# The logarithm in the transmission of a long, wide slit

Two parallel plates a distance $h$ apart bound a channel of length $L$ along the flow and of infinite width across it. Its transmission probability $W$ is the fraction of the molecules entering at one end that leave at the other. The problems below derive $W\simeq(h/L)\ln(L/h)$ for large $L/h$ from four premises.

- **P1.** The flow is steady, and molecules move in straight lines between the walls without meeting one another.
- **P2.** The plates are flat and re-emit every molecule from the point where it lands. Whatever its direction of arrival, it leaves into the solid angle $d\Omega$ with probability $\cos\theta\,d\Omega/\pi$, where $\theta$ is measured from the normal.
- **P3.** The entering molecules, of mass $m$, come from a Maxwellian gas at rest with pressure $p$ and temperature $T$. It sends $J_0=p/\sqrt{2\pi mk_BT}$ molecules per unit area and time through the entrance.
- **P4.** Nothing enters at the downstream end, and a molecule that leaves at either end is lost to the channel.

Positions and displacements along the flow are measured in units of $h$. The channel occupies $0\le x\le\ell$ with $\ell=L/h$, and $s=\sqrt{1+\ell^2}$ throughout.

## 1. At the word "diffuse": the law of one hop

**Problem.** A molecule leaves one plate and lands on the other, displaced by $u$ along the flow. Find the probability density $K(u)$ of this hop and the probability $S(u)$ that the displacement exceeds $u$.

**Solution.** The plates are infinitely wide, so the sideways motion can be integrated out. Write the direction of flight, with components along the flow, across it and normal to the emitting plate, as

$$(\cos\beta\sin\varphi,\ \sin\beta,\ \cos\beta\cos\varphi),$$

with both angles between $-\pi/2$ and $\pi/2$. Then $d\Omega=\cos\beta\,d\beta\,d\varphi$ and $\cos\theta=\cos\beta\cos\varphi$. By P2 the joint density of the angles is $\cos^2\beta\cos\varphi/\pi$. Integration over $\beta$ leaves the density $\tfrac12\cos\varphi$ for $\varphi$.

The molecule crosses one gap, so its displacement is the ratio of the first component to the third, $u=\tan\varphi$. With $\cos\varphi=(1+u^2)^{-1/2}$ and $d\varphi=du/(1+u^2)$,

$$K(u)=\frac{1}{2(1+u^2)^{3/2}},\qquad S(u)=\int_u^\infty K(u')\,du'=\frac12\left(1-\frac{u}{\sqrt{1+u^2}}\right).\tag{1}$$

The density is even, and $S(0)=\tfrac12$ confirms its normalisation. Speed has dropped out, so neither mass nor temperature affects a hop. The long hops are the grazing ones, with $|\varphi|$ near $\pi/2$, and for large $u$ they give the tails $K\simeq1/(2u^3)$ and $S\simeq1/(4u^2)$.

## 2. At "the variance diverges": how fast?

**Problem.** Find the mean length of a hop, and the contribution $\sigma^2(U)$ to the variance from hops with $|u|<U$.

**Solution.** An antiderivative of $2uK$ is $-(1+u^2)^{-1/2}$, so

$$\int_{-\infty}^{\infty}|u|K\,du=2\int_0^\infty uK\,du=1.\tag{2}$$

The mean length of a hop along the flow is one gap. The mean displacement therefore exists, and it vanishes by symmetry, so the variance equals the second moment. The substitution $u=\sinh t$ turns $2u^2K\,du$ into $\tanh^2t\,dt$, which gives

$$\sigma^2(U)=2\int_0^Uu^2K\,du=\operatorname{arsinh}U-\frac{U}{\sqrt{1+U^2}}.\tag{3}$$

For large $U$ this is $\ln(2U)-1$ plus terms that tend to zero. Far out in the tail, each further factor of ten in hop length adds the same amount, $\ln10$, to the variance. The sum of these contributions has no limit. To turn this divergence into a statement about $W$, we need the ends of the channel.

## 3. At the open ends: replacing the gas by more wall

**Problem.** Let $J_0n(x)$ be the number of molecules that a plate emits per unit area and time at $x$. Find an equation for $n$ that includes both ends, and show that it has a unique bounded solution.

**Solution.** The arrangement is symmetric about the midplane, so both plates share one function $n$. Define intensity as the number of molecules per unit time, solid angle and area perpendicular to the ray. By P2, a wall that emits $J_0$ has the intensity $J_0/\pi$ in every outward direction. The gas of P3 is isotropic and has the same intensity. By P1, intensity is constant along a ray.

Now imagine the plates continued to $x=-\infty$ and emitting $J_0$ there. Every ray through the entrance, traced backwards, ends on one of these plates, apart from rays parallel to them, which fill no solid angle. The continued plates thus feed the channel just as the gas does. In the same way P4 is reproduced by plates beyond $x=\ell$ that emit nothing. We therefore set

$$n=1\quad\text{for }x<0,\qquad n=0\quad\text{for }x>\ell,$$

and call any bounded function with these outside values *admissible*.

Inside the channel a plate emits what it receives from the opposite plate:

$$n(x)=\int_{-\infty}^{\infty}K(x-x')\,n(x')\,dx'=S(x)+\int_0^\ell K(x-x')\,n(x')\,dx',\qquad0\le x\le\ell.\tag{4}$$

This is Clausing's equation for the slit. The kernel in the last integral has the total weight $1-S(x)-S(\ell-x)$, which is at most $1-2S(\ell)<1$. The right side is thus a contraction in the supremum norm, and Banach's fixed-point theorem gives a unique bounded solution.

## 4. At "the flow": counting hops across a plane

**Problem.** Express $W$ as the net current across a plane $x=c$ inside the channel, and show that the choice of plane does not matter. Find the part $D$ of $W$ carried by molecules that touch neither plate.

**Solution.** Per unit width, molecules enter at the rate $J_0h$. A strip $dx$ has the physical length $h\,dx$, so the two plates together emit $2J_0h\,n(x)\,dx$ from it. Relative to the entering rate, hops from $dx$ to $dx'$ therefore occur at the rate $2n(x)K(x'-x)\,dx\,dx'$. Subtracting the backward crossings from the forward ones gives

$$j(c)=2\int_{-\infty}^{c}dx\int_c^\infty dx'\,K(x'-x)\,[n(x)-n(x')].\tag{5}$$

Hops of length $u$ can cross the plane from an interval of starting points of length $u$. Hence the double integral of $K$ alone is $\int_0^\infty uK\,du=\tfrac12$, and (5) converges absolutely. Differentiation with respect to both limits gives

$$\frac{dj}{dc}=2\int_{-\infty}^{\infty}K(x'-c)\,[n(c)-n(x')]\,dx',$$

which vanishes inside the channel by (4). At $c=\ell$ there are no backward crossings, and the forward ones are the transmitted molecules. So $W=j(c)$ for $0\le c\le\ell$. For $\ell=0$, equations (2) and (5) give $W=1$, the value for a bare aperture.

A molecule that touches neither plate makes a single hop from $x<0$ to $x'>\ell$. For a hop of length $u>\ell$ the starting points fill an interval of length $u-\ell$, so

$$D=2\int_\ell^\infty(u-\ell)K\,du=s-\ell=\frac{1}{s+\ell}.\tag{6}$$

For large $\ell$ this is $1/(2\ell)$ to leading order. The line of sight through the slit supplies no logarithm.

## 5. At the unsolved equation: a minimum principle

**Problem.** For bounded functions $f$ and $g$ that are constant on each side outside the channel, define

$$B[f,g]=\iint K(x-x')\,[f(x)-f(x')]\,[g(x)-g(x')]\,dx\,dx',$$

with both integrals over the whole axis, and put $E[f]=B[f,f]$. Show that $W$ is the minimum of $E$ over admissible functions.

**Solution.** First let $g$ vanish outside the channel. The terms containing $g(x)$ and $g(x')$ contribute equally, because $K$ is even, so

$$B[n,g]=2\int_0^\ell dx\,g(x)\int_{-\infty}^{\infty}dx'\,K(x-x')\,[n(x)-n(x')]=0.$$

The inner integral vanishes by (4).

Next let $H$ be the step that equals 1 for $x<0$ and 0 elsewhere. The difference $H(x)-H(x')$ selects the pairs of points on opposite sides of the entrance, and comparison with (5) gives $B[n,H]=j(0)=W$. The function $n-H$ vanishes outside the channel, so

$$E[n]=B[n,H]+B[n,n-H]=W.$$

Finally, any admissible $f$ has the form $n+g$ with $g$ vanishing outside. The cross term is zero, so $E[f]=W+E[g]$. Since $K$ is positive, $E[g]\ge0$, and

$$W=E[n]\le E[f].\tag{7}$$

To sort the integral by hop length, put $x'=x+u$ and combine positive and negative $u$:

$$E[f]=2\int_0^\infty K(u)\,G_f(u)\,du,\qquad G_f(u)=\int_{-\infty}^{\infty}[f(x)-f(x+u)]^2\,dx.\tag{8}$$

The hop law and the wall profile now stand in separate factors. Bounds on $G_f$ will give bounds on $W$ without a solution of (4).

## 6. At "take a linear profile": this gives an upper bound

**Problem.** Evaluate (8) for the ramp $f=1-x/\ell$ inside the channel, continued by the admissible values outside.

**Solution.** For $u\le\ell$, the difference $f(x)-f(x+u)$ rises linearly from zero to $u/\ell$ over a length $u$, stays there over a length $\ell-u$, and falls back over a length $u$. For $u\ge\ell$, it rises to 1 over a length $\ell$, stays there over $u-\ell$, and falls over $\ell$. Each sloping part contributes one third of its length times the square of the peak. Thus

$$G_f(u)=\frac{u^2}{\ell}-\frac{u^3}{3\ell^2}\quad(u\le\ell),\qquad G_f(u)=u-\frac{\ell}{3}\quad(u\ge\ell).$$

Short hops carry the weight $u^2/\ell$, which builds up the variance. Hops longer than the channel carry a weight linear in $u$, whose integral converges by (2). The cutoff at the channel length has come out of the calculation.

Besides (3), we need three integrals:

$$2\int_0^\ell u^3K\,du=s+\frac1s-2,\qquad2\int_\ell^\infty uK\,du=\frac1s,\qquad2\int_\ell^\infty K\,du=1-\frac{\ell}{s}.$$

Inserting them in (8) gives

$$E[f]=\frac1\ell\left(\operatorname{arsinh}\ell-\frac{\ell}{s}\right)-\frac{s+1/s-2}{3\ell^2}+\frac1s-\frac{\ell}{3}\left(1-\frac{\ell}{s}\right).$$

The two terms $\mp1/s$ cancel, and the remaining algebraic terms combine to $[\ell^2(s-\ell)-2(s-1)]/(3\ell^2)$. With $s-\ell=1/(s+\ell)$ and $s-1=\ell^2/(s+1)$, inequality (7) becomes

$$W\le W_+=\frac{\operatorname{arsinh}\ell}{\ell}+\frac{1}{3(s+\ell)}-\frac{2}{3(s+1)}.\tag{9}$$

## 7. At the missing half: a lower bound

**Problem.** An upper bound leaves open that the true profile removes the logarithm. Exclude this by bounding $G_f$ from below for every admissible $f$.

**Solution.** Fix $u>0$. The difference $f(x)-f(x+u)$ vanishes outside the interval $-u\le x\le\ell$, whose length is $\ell+u$. Its integral does not depend on the profile, because the parts inside the channel cancel:

$$\int_{-u}^{\ell}[f(x)-f(x+u)]\,dx=\int_{-u}^{0}f\,dx-\int_\ell^{\ell+u}f\,dx=u.$$

The Cauchy–Schwarz inequality on that interval gives $u^2\le(\ell+u)\,G_f(u)$. This holds in particular for $f=n$, and so, by (7) and (8),

$$W\ge W_-=2\int_0^\infty\frac{u^2K(u)}{\ell+u}\,du.\tag{10}$$

To evaluate the integral, use the partial fractions

$$\frac{u^2}{(\ell+u)(1+u^2)}=\frac{1}{s^2}\left[\frac{\ell^2}{\ell+u}+\frac{u-\ell}{1+u^2}\right]$$

and multiply them by $(1+u^2)^{-1/2}$. The second term in the bracket then integrates to $1-\ell$, by (2) and the normalisation of $K$. For the first term,

$$\frac{d}{du}\operatorname{arsinh}\frac{\ell u-1}{\ell+u}=\frac{s}{(\ell+u)\sqrt{1+u^2}},$$

and the argument of the inverse hyperbolic sine runs from $-1/\ell$ to $\ell$. Therefore

$$W_-=\frac{\ell^2}{s^3}\left(\operatorname{arsinh}\ell+\operatorname{arsinh}\frac1\ell\right)-\frac{\ell-1}{s^2}.\tag{11}$$

Both bounds, (9) and (11), hold for every $\ell>0$.

## 8. At "to leading logarithmic order" and at "because"

**Problem.** (a) Find the behaviour of $W$ for large $\ell$, with a bound on the remainder. (b) Show that the diverging variance is what prevents a plain $1/\ell$ law.

**Solution.** (a) As $\ell$ grows, $\operatorname{arsinh}\ell-\ln(2\ell)$ tends to zero and $s/\ell$ tends to 1. After multiplication by $\ell$, the two algebraic terms of (9) tend to $\tfrac16-\tfrac23=-\tfrac12$, and the last term of (11) tends to $-1$. Hence

$$\ell W_-=\ln(2\ell)-1+o(1),\qquad\ell W_+=\ln(2\ell)-\tfrac12+o(1),$$

where $o(1)$ denotes terms that tend to zero. The bounds have the same logarithm with the same coefficient, and $W$ lies between them:

$$\boxed{\,W=\frac hL\left[\ln\frac Lh+O(1)\right]\qquad\text{as }L/h\to\infty.\,}\tag{12}$$

In this limit the bounded term $O(1)$ is confined between −0.307 and 0.193. The relative error of the leading form $W_0=(\ln\ell)/\ell$ therefore falls at least as fast as a constant divided by $\ln\ell$. The table evaluates (9) and (11) at finite lengths.

| $\ell$ | $\ell W_-$ | $\ell W_0=\ln\ell$ | $\ell W_+$ |
|---|---|---|---|
| 10 | 2.16 | 2.30 | 2.56 |
| 100 | 4.32 | 4.61 | 4.80 |
| 1000 | 6.60 | 6.91 | 7.10 |
| 100000 | 11.21 | 11.51 | 11.71 |

(b) Replace $K$ by any positive, continuous, even probability density $\tilde K$ that satisfies (2), and define $\tilde W$ by (4) and (5) with this density and its tail probability. The arguments for (7), (8) and (10) used no further property of the kernel. Both branches of the ramp's $G_f$ are at most $u^2/\ell$, so

$$2\int_0^\infty\frac{u^2\tilde K}{1+u/\ell}\,du\ \le\ \ell\tilde W\ \le\ 2\int_0^\infty u^2\tilde K\,du.$$

By the monotone convergence theorem the left side tends to the right side as $\ell$ grows. Thus **$\ell\tilde W$ tends to the variance of a hop, whether that is finite or infinite.**

A finite variance gives a $1/\ell$ law. For example, $\tilde K=\tfrac12e^{-|u|}$ has the same mean hop length as the slit and the variance 2. Substitution shows that $n=(\ell+1-x)/(\ell+2)$ solves (4) for this kernel, and (5) then gives $\tilde W=2/(\ell+2)$.

For the slit the variance is infinite, so $\ell W$ grows without bound. Comparison of (3) with (12) gives $\ell W=\sigma^2(\ell)+O(1)$, which is the same law with the variance cut off at the channel length. A cutoff at a fixed multiple of $\ell$ changes the bounded term and leaves the coefficient of the logarithm as it is.

The plot below compares the two hop laws on a logarithmic axis of $\ell$, showing the bounds $\ell W_\pm$ for the slit, the leading form $\ln\ell$, and $\ell\tilde W=2\ell/(\ell+2)$ for the exponential kernel. At large $\ell$ the bounds become parallel straight lines, a distance $\tfrac12$ apart with $\ln\ell$ between them, and force $\ell W$ to rise by $\ln10$ for each factor of ten in length. The exponential kernel has the same mean hop length, yet its curve levels off at its variance, 2.

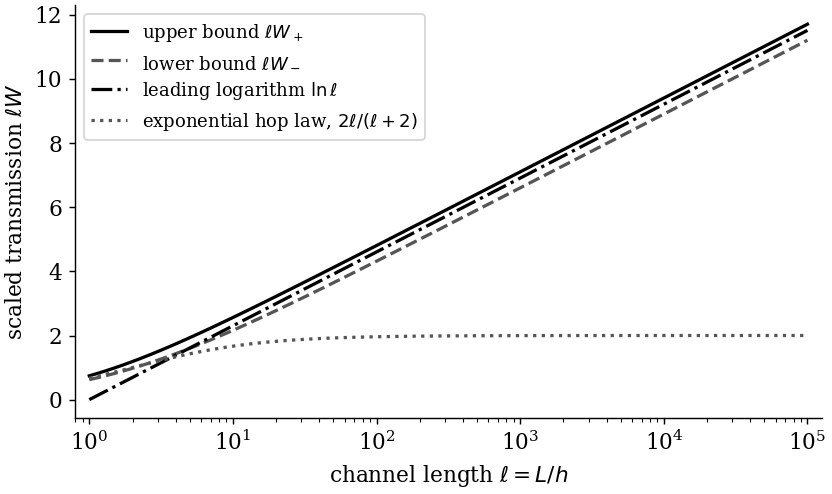

## 9. At the seal: nitrogen through a narrow gap

**Problem.** Nitrogen of molecular mass 28 amu, at 300 K and 0.01 Pa, leaks into vacuum under a metal seal whose face is 5 mm wide. The gap is 1 µm. Model it as a uniform slit obeying P1 to P4, and treat the seal as a section of breadth $b$ of the infinitely wide slit, with an assumed perimeter $b$ of 0.5 m. For collisions, model the gas as hard spheres with an assumed diameter $d$ of 0.4 nm.

(a) Which length should the mean free path be compared with? (b) Find the transmission probability, the conductance and the leak rate of the model. (c) What is gained by doubling the width of the face?

**Solution.** (a) The gas crosses the face, so the width of the face is the flow length $L$, and $\ell$ is 5000. Equation (3) gives 8.21 for $\sigma^2(\ell)$. Solving $\sigma^2(U)=\tfrac12\sigma^2(\ell)$ shows that half of this comes from hops between 82 µm and the full 5 mm. P1 thus has to cover flights much longer than the gap, and we take as its criterion that the mean free path $\lambda$ is large compared with $L$.

For hard spheres in the upstream gas,

$$\lambda=\frac{k_BT}{\sqrt2\,\pi d^2p},$$

which is 0.583 m, or 117 times $L$. The criterion is met. Written as a condition on pressure, it requires $p$ to be small compared with 1.17 Pa, the value at which $\lambda=L$ in this model.

(b) The leading logarithm gives a transmission probability $W_0$ of 0.00170. The bounds (11) and (9) place $W$ between 0.00164 and 0.00174, that is, between 3.6 % below and 2.3 % above $W_0$. About one entering molecule in 590 gets through. By (6), molecules that touch neither wall make up between 5.7 % and 6.1 % of those transmitted.

Molecules pass at the rate $\dot N=J_0bhW$. Define the throughput as $Q=k_BT\dot N$ and the conductance into vacuum as $C=Q/p$. With P3 and (12),

$$C=bhW\sqrt{\frac{k_BT}{2\pi m}}\simeq\sqrt{\frac{k_BT}{2\pi m}}\;\frac{bh^2}{L}\ln\frac Lh.$$

The square root is 119 m/s, and the results for the model seal are as follows.

| Quantity | Lower bound | Leading logarithm | Upper bound |
|---|---|---|---|
| $C$ in m³/s | 9.78 × 10⁻⁸ | 1.01 × 10⁻⁷ | 1.04 × 10⁻⁷ |
| $Q$ in Pa m³/s | 9.78 × 10⁻¹⁰ | 1.01 × 10⁻⁹ | 1.04 × 10⁻⁹ |
| $\dot N$ in molecules per second | 2.36 × 10¹¹ | 2.45 × 10¹¹ | 2.50 × 10¹¹ |

(c) Doubling $L$ at fixed gap multiplies the leak rate by $W(2\ell)/W(\ell)$. The leading logarithm gives $\ln(2\ell)/(2\ln\ell)$ for this factor, which is 0.541. The bounds confine it between $W_-(2\ell)/W_+(\ell)$ and $W_+(2\ell)/W_-(\ell)$, that is, between 0.511 and 0.573. Even the lower value exceeds one half. A face twice as wide leaves more than half of the leak, because the longer channel admits longer hops into the truncated variance.